Dear colleague,

A moulded coupon that takes up moisture through all six faces has an early uptake slope larger than that of a plate of the same thickness exposed on its two broad faces alone. If you convert that slope with the plate formula, you obtain an apparent diffusivity

$$D_{\rm app}=D\left(1+\frac{L}{a}+\frac{L}{b}\right)^2 ,$$

where $L$ is the thickness, $a$ the length, $b$ the width and $D$ the isotropic diffusivity. The slope meant here is the initial one, the limit $t\to0$ of the uptake divided by $\sqrt t$. Below I derive this result, then work out what changes when the slope is taken from a reading at a finite time.

## Premises and conventions

1. The coupon occupies $0<x<L$, $0<y<a$, $0<z<b$, and its dimensions stay fixed during uptake.
2. The water concentration $c$ obeys Fick's law with a constant, isotropic $D$, and no water is bound or consumed by reaction. Hence $\partial_t c=D\nabla^2c$.
3. The coupon is dry at $t=0$. For $t>0$ every face is held at the saturation concentration $c_s$.
4. The mass gain $M(t)$ is the mass of absorbed water, and $M_\infty$ is its value at saturation. I write $m(t)=M(t)/M_\infty$ for the fractional uptake.

The plate formula, which step 3 also proves, is $m=(4/L)\sqrt{Dt/\pi}$ at early times. The apparent diffusivity is defined by applying it to the measured initial slope $s$:

$$s=\lim_{t\to0}\frac{m(t)}{\sqrt t},\qquad D_{\rm app}=\frac{\pi L^2s^2}{16}.$$

## Step 1: three dimensions reduce to one

Work with the unfilled fraction $u=1-c/c_s$. By the premises it satisfies

$$\partial_tu=D\nabla^2u,\qquad u=0\ \text{on all faces for }t>0,\qquad u\to1\ \text{as }t\to0 ,$$

where the initial value is approached in mean square over the volume.

Let $g_\ell(x,t)$ solve the corresponding problem in one dimension on $0<x<\ell$: $\partial_tg_\ell=D\,\partial_x^2g_\ell$, with $g_\ell=0$ at both ends and $g_\ell\to1$ in mean square as $t\to0$. Try the product

$$u(x,y,z,t)=g_L(x,t)\,g_a(y,t)\,g_b(z,t).$$

Differentiating it in time gives three terms. In each, one factor carries the time derivative, which its own equation turns into $D$ times a second space derivative. The sum of the three terms is $D\nabla^2u$. On any face one of the factors vanishes, so the boundary condition holds. For the initial condition, expand the square:

$$\int(u-1)^2dV=\prod_\ell\int_0^\ell g_\ell^2\,dx-2\prod_\ell\int_0^\ell g_\ell\,dx+Lab ,$$

with $\ell$ running over $L,a,b$. As $t\to0$, each one-dimensional integral tends to $\ell$, so the right side tends to $Lab-2Lab+Lab=0$.

The product is the solution, because there is no second one among functions that are smooth up to the faces for $t>0$. The difference $w$ of two solutions vanishes on the faces, and integration by parts gives

$$\frac{d}{dt}\int w^2\,dV=-2D\int|\nabla w|^2\,dV\le0 .$$

The integral of $w^2$ starts from zero, cannot increase and cannot be negative. It is therefore zero at all times.

The mean of $c/c_s$ over the volume is the fractional uptake. With the one-dimensional means $F_\ell(t)=\ell^{-1}\int_0^\ell g_\ell\,dx$ this gives

$$m(t)=1-F_L(t)\,F_a(t)\,F_b(t). \tag{1}$$

## Step 2: the one-dimensional mean as a series

Expand the initial value 1 in the functions $\sin(k\pi x/\ell)$, which vanish at both ends. The coefficient is

$$\frac2\ell\int_0^\ell\sin\frac{k\pi x}{\ell}\,dx=\frac{2(1-\cos k\pi)}{k\pi},$$

which equals $4/(k\pi)$ for odd $k$ and zero for even $k$. The diffusion equation makes each sine decay at the rate $Dk^2\pi^2/\ell^2$. Let $\tau=Dt/\ell^2$. Then

$$g_\ell=\sum_{k\ \rm odd}\frac4{k\pi}\sin\frac{k\pi x}\ell\;e^{-k^2\pi^2\tau}.$$

The mean of $\sin(k\pi x/\ell)$ over the interval is $2/(k\pi)$ for odd $k$, so

$$F_\ell=\frac8{\pi^2}\sum_{k\ \rm odd}\frac{e^{-k^2\pi^2\tau}}{k^2}, \tag{2}$$

where the sums run over positive odd $k$. Since $\sum_{k\ \rm odd}k^{-2}=\pi^2/8$, the series converges uniformly for $\tau\ge0$ and starts at $F_\ell=1$. All its terms are positive and decrease with time, so $0<F_\ell\le1$.

## Step 3: the early-time form

At small $\tau$ many terms of series (2) contribute. To extract the square root of time, differentiate it for $\tau>0$:

$$\frac{dF_\ell}{d\tau}=-8\sum_{k\ \rm odd}e^{-k^2\pi^2\tau}.$$

Poisson's summation formula, applied to a Gaussian sampled at all odd integers, positive and negative, reads

$$\sum_{n=-\infty}^{\infty}f(2n+1)=\frac12\sum_{j=-\infty}^{\infty}(-1)^j\hat f(j/2),\qquad \hat f(\xi)=\int_{-\infty}^{\infty}f(k)\,e^{-2\pi ik\xi}\,dk .$$

For $f(k)=e^{-k^2\pi^2\tau}$ the transform is $\hat f(\xi)=e^{-\xi^2/\tau}/\sqrt{\pi\tau}$. The sum over positive odd $k$ is half the sum over all odd $k$, hence

$$\sum_{k\ \rm odd}e^{-k^2\pi^2\tau}=\frac{1}{4\sqrt{\pi\tau}}\bigl[1-2B(\tau)\bigr],\qquad B(\tau)=e^{-1/(4\tau)}-e^{-4/(4\tau)}+e^{-9/(4\tau)}-\dots$$

The terms of $B$ alternate in sign and decrease in size, so $0<B(\tau)<e^{-1/(4\tau)}$. Now integrate

$$\frac{dF_\ell}{d\tau}=-\frac{2}{\sqrt{\pi\tau}}\bigl[1-2B(\tau)\bigr]$$

from zero, where $F_\ell=1$:

$$F_\ell=1-4\sqrt{\frac\tau\pi}+R_\ell,\qquad R_\ell=\frac4{\sqrt\pi}\int_0^\tau\frac{B(\sigma)}{\sqrt\sigma}\,d\sigma . \tag{3}$$

In the integral, $B(\sigma)<e^{-1/(4\sigma)}\le e^{-1/(4\tau)}$. Taking this largest exponential outside leaves $\int_0^\tau\sigma^{-1/2}d\sigma=2\sqrt\tau$, and therefore

$$0<R_\ell<8\sqrt{\frac\tau\pi}\;e^{-1/(4\tau)}. \tag{4}$$

Divided by $\sqrt\tau$, the remainder tends to zero as $\tau\to0$. For a plate exposed through its thickness alone, $m=1-F_L$, and (3) gives the plate formula used in the definition of $D_{\rm app}$.

## Step 4: the initial slope of the finite coupon

Put $\tau=Dt/\ell^2$ back into (3). Each direction contributes

$$F_\ell=1-\frac4\ell\sqrt{\frac{Dt}\pi}+R_\ell .$$

Insert the three factors into (1) and expand. The constant terms cancel. The terms linear in $\sqrt t$ add up, products of two such terms are of order $t$, and the remainders vanish faster than $\sqrt t$. Division by $\sqrt t$ and the limit $t\to0$ give

$$s=4\sqrt{\frac D\pi}\left(\frac1L+\frac1a+\frac1b\right). \tag{5}$$

The bracket is half the ratio of surface area to volume, since the area is $2(ab+Lb+La)$ and the volume is $Lab$. Initially, then, each unit of exposed area takes up water at the same rate, whichever face it belongs to.

Insert (5) into the definition of $D_{\rm app}$:

$$D_{\rm app}=\frac{\pi L^2}{16}\cdot\frac{16D}{\pi}\left(\frac1L+\frac1a+\frac1b\right)^2
=D\left(1+\frac La+\frac Lb\right)^2. \tag{6}$$

This is the edge correction. To recover the diffusivity of the compound, divide $D_{\rm app}$ by the squared bracket.

## Two consequences for your coupons

**Sealed edges.** Suppose the two faces at $y=0$ and $y=a$ are made impermeable. The factor for that direction must then have zero slope at its ends and start at 1. The constant 1 meets both conditions and the diffusion equation, so $F_a=1$ and the term $L/a$ drops out of (6). Sealing the other pair of edges as well removes $L/b$ and leaves $D_{\rm app}=D$.

**A test of isotropy.** Let the diffusivity be $D_x$ through the thickness and $D_p$ in both in-plane directions. The product solution survives, with each factor using its own diffusivity. Repeating step 4 gives

$$\sqrt{D_{\rm app}}=\sqrt{D_x}+\sqrt{D_p}\;L\left(\frac1a+\frac1b\right).$$

For coupons of one compound cut to different sizes, plot $\sqrt{D_{\rm app}}$ against $L(1/a+1/b)$. The intercept is $\sqrt{D_x}$ and the slope is $\sqrt{D_p}$. Under the isotropic premise the two are equal.

## Step 5: a slope taken at a finite time

Result (6) refers to the tangent at the origin of a plot of $m$ against $\sqrt t$. A single weighing at time $t$ gives instead the chord from the origin to the reading. Define its apparent diffusivity by the same plate formula,

$$D_{\rm ch}(t)=\frac{\pi L^2m(t)^2}{16\,t}.$$

To compare it with $D$, introduce

$$q=\frac4L\sqrt{\frac{Dt}\pi},\qquad \varepsilon=\frac La,\qquad \eta=\frac Lb ,$$

and take $L$ to be the smallest dimension, so that $\varepsilon\le1$ and $\eta\le1$. Without their remainders, the three factors are $1-q$, $1-\varepsilon q$ and $1-\eta q$. Multiplying them out gives

$$m=qP(q)-\delta,\qquad P(q)=(1+\varepsilon+\eta)-(\varepsilon+\eta+\varepsilon\eta)\,q+\varepsilon\eta\,q^2, \tag{7}$$

where $\delta$ collects everything that contains a remainder.

For $0<q\le1$ the size of $\delta$ follows from (4). Write $G_\ell=F_\ell-R_\ell$, which lies between 0 and 1 in this range. Then

$$\delta=F_LF_aF_b-G_LG_aG_b=R_LF_aF_b+G_LR_aF_b+G_LG_aR_b .$$

No term is negative and the first is positive, so $\delta>0$. Every factor $F$ or $G$ is at most 1, so $\delta\le R_L+R_a+R_b$. The bound (4) grows with $\tau$, and $\tau$ is largest for the smallest dimension $L$. There $8\sqrt{\tau/\pi}=2q$ and $1/(4\tau)=4/(\pi q^2)$, which gives

$$0<\delta<6q\,e^{-4/(\pi q^2)}. \tag{8}$$

Next, the sign of the change. The derivative of $P$ is $-(\varepsilon+\eta+\varepsilon\eta)+2\varepsilon\eta q$. For $0\le q\le1$ it is at most $-(\varepsilon+\eta-\varepsilon\eta)$, which is negative because $\varepsilon+\eta(1-\varepsilon)>0$. So $P$ falls from its initial value $1+\varepsilon+\eta$. Since $D=\pi L^2q^2/(16t)$, we have

$$\frac{D_{\rm ch}}D=\left(\frac mq\right)^2<P(q)^2<(1+\varepsilon+\eta)^2 .$$

The chord therefore lies below the tangent, and dividing $D_{\rm ch}$ by the factor in (6) gives a value below $D$. 

The remedy is to solve for $q$ directly, with a reading taken early enough that $q\le$ 0.3. The bound (8) grows with $q$, so in this range $\delta$ is less than 1.3 × 10⁻⁶. With $\delta$ dropped, the reading $m$ obeys

$$(1-q)(1-\varepsilon q)(1-\eta q)=1-m . \tag{9}$$

The left side decreases continuously from 1 at $q=0$ to 0 at $q=1$, so such a reading gives one root in that interval. The diffusivity then follows from $D=\pi L^2q^2/(16t)$.

## The moulded bar in numbers

Take a model bar with $L$ = 3 mm, $a$ = 50 mm and $b$ = 10 mm, exposed on all faces. As a made-up reading, let the tangent at the origin of the plot of $m$ against $\sqrt t$ reach a fractional uptake of 0.2 at the time mark $t_1$ = 40000 s.

The plate formula turns this tangent into

$D_{\rm app}$ = 1.77 × 10⁻¹² m²/s.

The two edge terms are $L/a$ = 0.0600 and $L/b$ = 0.300. Their sum with 1 is 1.36, and the correction factor is its square, 1.850. Division gives the diffusivity of the model compound,

$D$ = 9.55 × 10⁻¹³ m²/s.

Leaving out the edge correction would overstate $D$ by 85.0 percent.

Now suppose that you weigh this same bar once, at $t_1$. There $q$ = 0.147, and (7) predicts an actual uptake of 0.1919, below the tangent's 0.2. By (8) the dropped remainder is less than 2.4 × 10⁻²⁶. The chord gives $D_{\rm ch}$ = 1.63 × 10⁻¹² m²/s. Dividing it by the initial-slope factor yields 8.79 × 10⁻¹³ m²/s, which is 7.95 percent below $D$. Solving (9) with the same single reading returns $q$ = 0.147 and $D$ = 9.55 × 10⁻¹³ m²/s, in agreement with the value from the tangent.

The weighing time $t$ is varied in the plot, which shows the diffusivity obtained from a single reading, relative to $D$, for the same bar with $L$ = 3 mm, $a$ = 50 mm, $b$ = 10 mm and $D$ = 9.55 × 10⁻¹³ m²/s held fixed; the uptake is taken from (7) without $\delta$. The uncorrected chord value lies above $D$ over the whole range, while division by the initial-slope factor puts it below $D$, and further below the later you weigh. At $t=4t_1$, the right edge, the divided value is down to 0.845 of $D$, whereas (9) returns $D$ itself at every time shown.

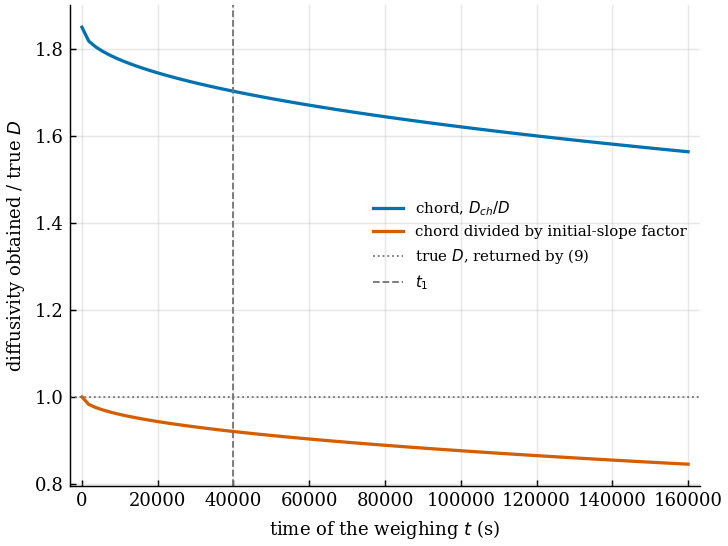

